# Click statistics of multiplexed on-off detectors and the binomial Q parameter

**Lecturer:** A light pulse occupies one mode with annihilation operator $\hat a$ and number operator $\hat n=\hat a^\dagger\hat a$. Its state is not the vacuum, and it contains $n$ photons with probability $w_n$, the mean being $\bar n$. A passive linear splitter, with vacuum at its other inputs, spreads the pulse equally over $N\ge2$ pixels of the same efficiency $0<\eta\le1$. A pixel clicks once if it registers one or more photons and stays dark otherwise. There are no dark counts, no pixel triggers another, and all pixels recover between pulses.

We record the number $k$ of clicks per pulse and write $x=\eta/N$. Colons denote normal ordering: between them, every $\hat a^\dagger$ is moved to the left of every $\hat a$ without commutator terms.

## Problem 1. Dark pixels

*Find the probability $G_m$ that $m$ specified pixels stay dark, whatever the others do.*

**Lecturer:** Each photon is registered in a given pixel with probability $x$, so it avoids the chosen pixels with probability $1-mx$. For $n$ photons, take the $n$th power.

**Student:** That treats photons as independent particles, although they share one mode.

**Lecturer:** The splitter replaces $\hat a^\dagger$ by $\sum_i u_i\hat b_i^\dagger$, where the $\hat b_i$ belong to the output modes, $|u_i|^2=x$ for each pixel, and $|u_i|^2=1-\eta$ for one loss mode. Expanding $(\hat a^\dagger)^n|0\rangle/\sqrt{n!}$ gives multinomial probabilities for the output occupations, which are those of independent particles. Different $n$ lead to different total occupations and do not interfere in the counts. Hence

$$G_m=\sum_{n=0}^\infty w_n(1-mx)^n .$$

The operator ${:}\hat n^l{:}=\hat a^{\dagger l}\hat a^l$ has the eigenvalue $n!/(n-l)!$ on $|n\rangle$ for $l\le n$, and zero for $l>n$. Therefore

$$\langle n|{:}e^{-y\hat n}{:}|n\rangle=\sum_{l=0}^n\frac{(-y)^l}{l!}\frac{n!}{(n-l)!}=(1-y)^n ,$$

and with $y=mx$,

$$G_m=\sum_n w_n(1-mx)^n=\langle{:}e^{-mx\hat n}{:}\rangle .\tag{1}$$

## Problem 2. The click distribution

*Find the probability $c_k$ of $k$ clicks, and evaluate it for a coherent state.*

**Lecturer:** Let $d_i=1$ if pixel $i$ is dark and $d_i=0$ if it clicks. A product of $m$ different $d_i$ has the mean $G_m$. The probability that the first $k$ pixels click and the rest stay dark is the mean of

$$(1-d_1)\cdots(1-d_k)\,d_{k+1}\cdots d_N .$$

Multiply out the brackets. There are $\binom kj$ terms with sign $(-1)^j$ that contain $N-k+j$ factors. Since the pixels are equal, all $\binom Nk$ choices of clicking pixels have the same probability, so

$$c_k=\binom Nk\sum_{j=0}^k(-1)^j\binom kj G_{N-k+j}.$$

Insert (1). Operators commute between the colons, so the binomial theorem performs the sum:

$$\boxed{c_k=\left\langle{:}\binom Nk\left(e^{-\eta\hat n/N}\right)^{N-k}\left(1-e^{-\eta\hat n/N}\right)^k{:}\right\rangle}\tag{2}$$

The same theorem gives $\sum_k c_k=1$.

**Student:** That has the binomial form for every state. Then the pixels should be independent, whatever the light.

**Lecturer:** The average is taken after the product. For a single photon, $G_1=1-x$ and $G_2=1-2x$. Each pixel clicks with probability $x$, but two given pixels both click with probability $1-2G_1+G_2=0$, whereas independence would give $x^2$.

For a coherent state, $\hat a|\alpha\rangle=\alpha|\alpha\rangle$, so normal ordering replaces $\hat n$ by $|\alpha|^2$. Now the average does factorize:

$$c_k=\binom Nk p^k(1-p)^{N-k},\qquad p=1-e^{-\eta|\alpha|^2/N}.\tag{3}$$

Coherent light gives a binomial distribution, with mean $Np$ and variance $Np(1-p)$.

## Problem 3. A parameter that vanishes for coherent light

*Find the mean and variance of $k$ for any state, and construct from them a parameter that is zero for every coherent state.*

**Student:** Mandel's parameter

$$Q=\frac{\operatorname{Var}n}{\bar n}-1$$

already vanishes for the Poisson photon statistics of a coherent state. I would apply it to the clicks and use $Q_k=\operatorname{Var}k/\langle k\rangle-1$.

**Lecturer:** Then (3) gives you $Q_k=-p$. The value is negative for every coherent state and tends to $-1$ for bright pulses, when all pixels click. We have to compare the variance with that of a binomial distribution.

The number of dark pixels is $N-k=\sum_i d_i$. Since $d_i^2=d_i$, each term has the variance $G_1(1-G_1)$, and each of the $N(N-1)$ ordered pairs has the covariance $G_2-G_1^2$. Thus

$$\begin{aligned}\langle k\rangle&=N(1-G_1),\\ \operatorname{Var}k&=NG_1(1-G_1)+N(N-1)(G_2-G_1^2).\end{aligned}\tag{4}$$

The first term of the variance equals $\langle k\rangle(N-\langle k\rangle)/N$, the variance of a binomial distribution with the same mean. Divide by it and subtract one to obtain the binomial Q parameter:

$$\boxed{Q_B=\frac{N\operatorname{Var}k}{\langle k\rangle(N-\langle k\rangle)}-1=(N-1)\frac{G_2-G_1^2}{G_1(1-G_1)}}\tag{5}$$

Our premises give $0<x\le1/2$ and exclude the vacuum, so $0<G_1<1$ and the denominator is positive. The last form shows that $Q_B$ is $N-1$ times the correlation coefficient of two pixels. A coherent state has $G_2=G_1^2$, so $Q_B=0$ at every intensity. Your parameter is related to it by

$$Q_k=G_1(1+Q_B)-1 .$$

## Problem 4. The classical bound

*Call a state classical if it is a mixture of coherent states, $\hat\rho=\int P(\alpha)|\alpha\rangle\langle\alpha|\,d^2\alpha$, with $P$ a probability distribution. Show that such states have $Q_B\ge0$, and find a state that violates the bound.*

**Lecturer:** For a classical state, (1) becomes $G_m=\int P(\alpha)\,e^{-mx|\alpha|^2}d^2\alpha$. The numerator in (5) is then a variance:

$$G_2-G_1^2=\int P(\alpha)\left(e^{-x|\alpha|^2}-G_1\right)^2d^2\alpha\ge0 .$$

Hence $Q_B\ge0$ for all classical light. Equality holds precisely when $|\alpha|^2$ takes a single value with probability one. Phase noise therefore leaves $Q_B=0$, and any fluctuation of $|\alpha|^2$ makes it positive.

For a number state with $n\ge1$, we have $G_2=(1-2x)^n$ and $G_1^2=(1-2x+x^2)^n$. Because $1-2x\ge0$, the second is larger, and $Q_B<0$.

**Student:** So a positive value proves that the light is classical?

**Lecturer:** No. Take $w_0=w_2=1/2$. This state is nonclassical, because it has $w_3=0$, while a classical state other than the vacuum is a mixture of Poisson distributions with $w_n>0$ for every $n$. Yet $G_m=[1+(1-mx)^2]/2$ gives

$$G_2-G_1^2=x^3\left(1-\frac x4\right)>0 .$$

A negative $Q_B$ is sufficient for nonclassicality, but it is not necessary.

**Student:** Your proof also relies on equal pixels. Suppose the splitter is uneven.

**Lecturer:** A coherent state splits into a product of coherent states, so the pixels click independently, now with different probabilities $p_i$. Let $\bar p$ be their mean over the array and $v=N^{-1}\sum_i(p_i-\bar p)^2$ their variance. Then $\langle k\rangle=N\bar p$ and

$$\operatorname{Var}k=\sum_i p_i(1-p_i)=N\bar p(1-\bar p)-Nv .$$

The definition of $Q_B$ yields

$$Q_B=-\frac{v}{\bar p(1-\bar p)} .\tag{6}$$

This is negative for $v>0$, although the light is classical. The premise of equal pixels cannot be dropped from the bound.

## Problem 5. Many pixels

*Find the limit of $Q_B$ as $N\to\infty$ at fixed $\eta$, for a fixed state with finite $\langle\hat n^3\rangle$.*

**Lecturer:** Write $f=\langle\hat n(\hat n-1)\rangle$, so that $Q=(f-\bar n^2)/\bar n$. For $0\le y\le1$, Taylor's theorem bounds the remainder of $(1-y)^n$ after the second order by $n^3y^3/6$. We may therefore expand (1) for $m=1,2$:

$$G_m=1-mx\bar n+\tfrac{1}{2}m^2x^2f+O(x^3).$$

It follows that

$$G_2-G_1^2=x^2(f-\bar n^2)+O(x^3),\qquad G_1(1-G_1)=x\bar n+O(x^2).$$

Insert these in (5) and use $(N-1)x\to\eta$:

$$\boxed{\lim_{N\to\infty}Q_B=\eta\,\frac{f-\bar n^2}{\bar n}=\eta Q}\tag{7}$$

**Student:** I expected Mandel's $Q$ itself. Why does the efficiency survive?

**Lecturer:** Adding pixels does not recover lost photons. Each photon is registered with probability $\eta$ and each pair with probability $\eta^2$. The number of registered photons thus has the mean $\eta\bar n$ and the second factorial moment $\eta^2f$. Its Mandel parameter is $(\eta^2f-\eta^2\bar n^2)/(\eta\bar n)=\eta Q$. So $Q_B$ tends to the Mandel parameter of the registered photons, which at $\eta=1$ is that of the incident light.

## Problem 6. A finite run

*Estimate $Q_B$ from the sample mean and variance of $M$ independent coherent pulses of equal $|\alpha|^2$. Find the scatter of the estimate to leading order for large $M$.*

**Student:** The true value is zero, so chance could push the estimate below the classical bound.

**Lecturer:** It can, and we can calculate by how much. Put $V=Np(1-p)$ and $\Delta=k-Np$. To first order, the error of the sample variance is the sample average of $\Delta^2-V$. The binomial reference $\langle k\rangle(N-\langle k\rangle)/N$ has the slope $1-2p$ with respect to $\langle k\rangle$, so its error is the sample average of $(1-2p)\Delta$. The estimate of $Q_B$ is therefore, to this order, the sample average of

$$U=\frac{\Delta^2-V-(1-2p)\Delta}{V},$$

which has zero mean. The binomial distribution has the central moments $\langle\Delta^3\rangle=V(1-2p)$ and $\langle\Delta^4\rangle=V[1+3(N-2)p(1-p)]$. With them,

$$\langle U^2\rangle=\frac{\langle\Delta^4\rangle-V^2-V(1-2p)^2}{V^2}=2-\frac2N .$$

The standard error is

$$\epsilon=\sqrt{\frac{2(N-1)}{NM}},\tag{8}$$

independent of $p$ at this order.

## Problem 7. A silicon photomultiplier under laser pulses

*Model a Si photomultiplier as $N=100$ pixels that obey our premises, with an assumed efficiency $\eta=0.4$. Pulses of wavelength 532 nm carry on average $\bar n=200$ photons. Find the click statistics of a stable laser, described by a coherent state, and of a laser whose $|\alpha|^2$ follows a gamma distribution with an assumed relative standard deviation $\sigma=0.05$. Compare them with single-mode thermal light and a number state of the same mean, and assess a run of $M=100000$ pulses.*

**Lecturer:** The photon energy is $hc/\lambda=2.33$ eV. It exceeds the Si band gap of 1.12 eV at 300 K (compiled value, Wing 2021), so one photon has enough energy to create an electron–hole pair. All the click statistics that follow belong to the model with its assumed parameters.

The mean number of registered photons per pixel is $\mu=\eta\bar n/N=0.800$. The stable laser has $G_m=e^{-m\mu}$ and gives the binomial distribution (3) with $p=0.551$, so $\langle k\rangle=55.1$.

**Student:** Dividing that by the efficiency gives 138 photons, but we sent 200.

**Lecturer:** Several photons registered in one pixel produce one click. For coherent light, invert (3) instead:

$$\bar n=-\frac N\eta\ln\left(1-\frac{\langle k\rangle}{N}\right),$$

which returns the number we sent.

For the fluctuating laser, write $|\alpha|^2=\bar ns$ and $\kappa=1/\sigma^2$. Averaging over the gamma distribution of $s$, whose mean is one, gives

$$G_m=\int_0^\infty\frac{\kappa^\kappa s^{\kappa-1}e^{-\kappa s}}{\Gamma(\kappa)}\,e^{-m\mu s}\,ds=\left(1+\frac{m\mu}{\kappa}\right)^{-\kappa}.$$

Here $f=\bar n^2(1+\sigma^2)$, so $Q=\bar n\sigma^2$. Single-mode thermal light has an exponential distribution of $|\alpha|^2$, which is the case $\kappa=1$. The number state has $G_m=(1-mx)^{\bar n}$ and $Q=-1$. Equations (4), (5) and (7) then give:

| Light | $\langle k\rangle$ | $\operatorname{Var}k$ | $Q_k$ | $Q_B$ | $\eta Q$ |
|---|---|---|---|---|---|
| Stable laser | 55.1 | 24.7 | −0.551 | 0 | 0 |
| Fluctuating laser | 55.0 | 27.9 | −0.492 | 0.129 | 0.200 |
| Thermal light | 44.4 | 777 | 16.5 | 30.5 | 80 |
| Number state | 55.1 | 18.3 | −0.668 | −0.259 | −0.400 |

Both lasers have a negative $Q_k$, although both are classical. Of the four sources, the number state alone has a negative $Q_B$.

The comparison of $Q_k$ with $Q_B$ extends to other intensities: the plot shows both against $\bar n$ for the two lasers and the number state (defined at whole $\bar n$), with $N=100$, $\eta=0.4$ and $\sigma=0.05$ held fixed. All three $Q_k$ curves are negative and approach $-1$ as the pixels saturate, so their sign says nothing about nonclassicality. In contrast, $Q_B$ stays zero for the stable laser, positive for the fluctuating laser and negative for the number state, although saturation brings the last two back toward zero.

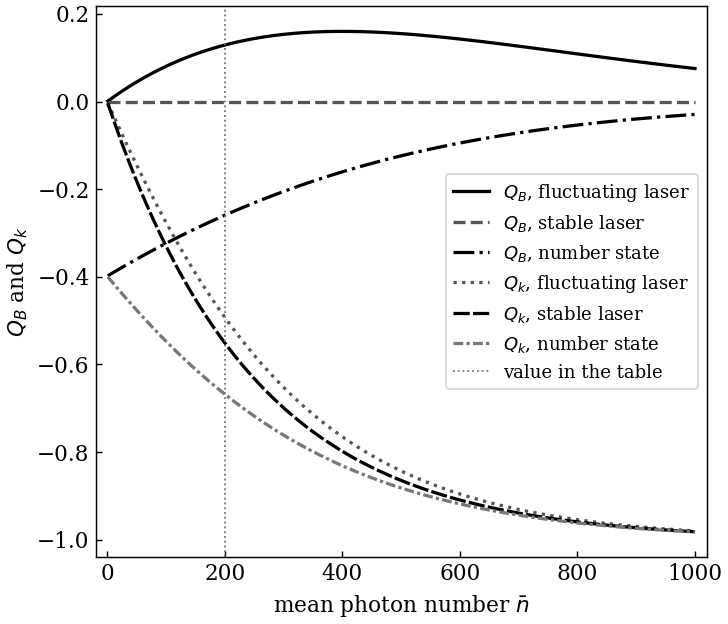

**Student:** But the last two columns disagree. Are 100 pixels too few for the limit (7)?

**Lecturer:** That limit keeps $\bar n$ fixed and so sends $\mu$ to zero, whereas we have $\mu=0.800$. To lowest order in $\sigma$, the variance of $e^{-\mu s}$ is $\mu^2\sigma^2e^{-2\mu}$. With $\eta Q=N\mu\sigma^2$, equation (5) gives

$$\frac{Q_B}{\eta Q}\simeq\left(1-\frac1N\right)\frac{\mu}{e^\mu-1}=0.646,$$

against 0.645 from the full expressions. For this laser, agreement with (7) requires $\mu\ll1$ as well as $N\gg1$.

**Student:** Then can the run tell the two lasers apart? And could uneven illumination imitate nonclassical light?

**Lecturer:** For the stable laser, (8) gives $\epsilon=0.00445$. The value $Q_B=0.129$ of the fluctuating laser lies 29 such standard errors above zero, so the run distinguishes them.

For uneven illumination, let half the pixels receive $1+\delta$ times the equal share of the stable laser and the others $1-\delta$ times, with an assumed $\delta=0.2$. Their click probabilities are $1-e^{-\mu(1\pm\delta)}$, so

$$\bar p=1-e^{-\mu}\cosh\mu\delta,\qquad v=e^{-2\mu}\sinh^2\mu\delta .$$

Equation (6) gives $Q_B=-0.0210$, which lies below zero by 4.7 times $\epsilon$ and would imitate nonclassical light. With equal illumination, the 100 pixels give $Q_B=0$ for the stable laser and $Q_B=0.129$ for the fluctuating one, while no mixture of coherent states can reproduce the value $Q_B=-0.259$ of the number state.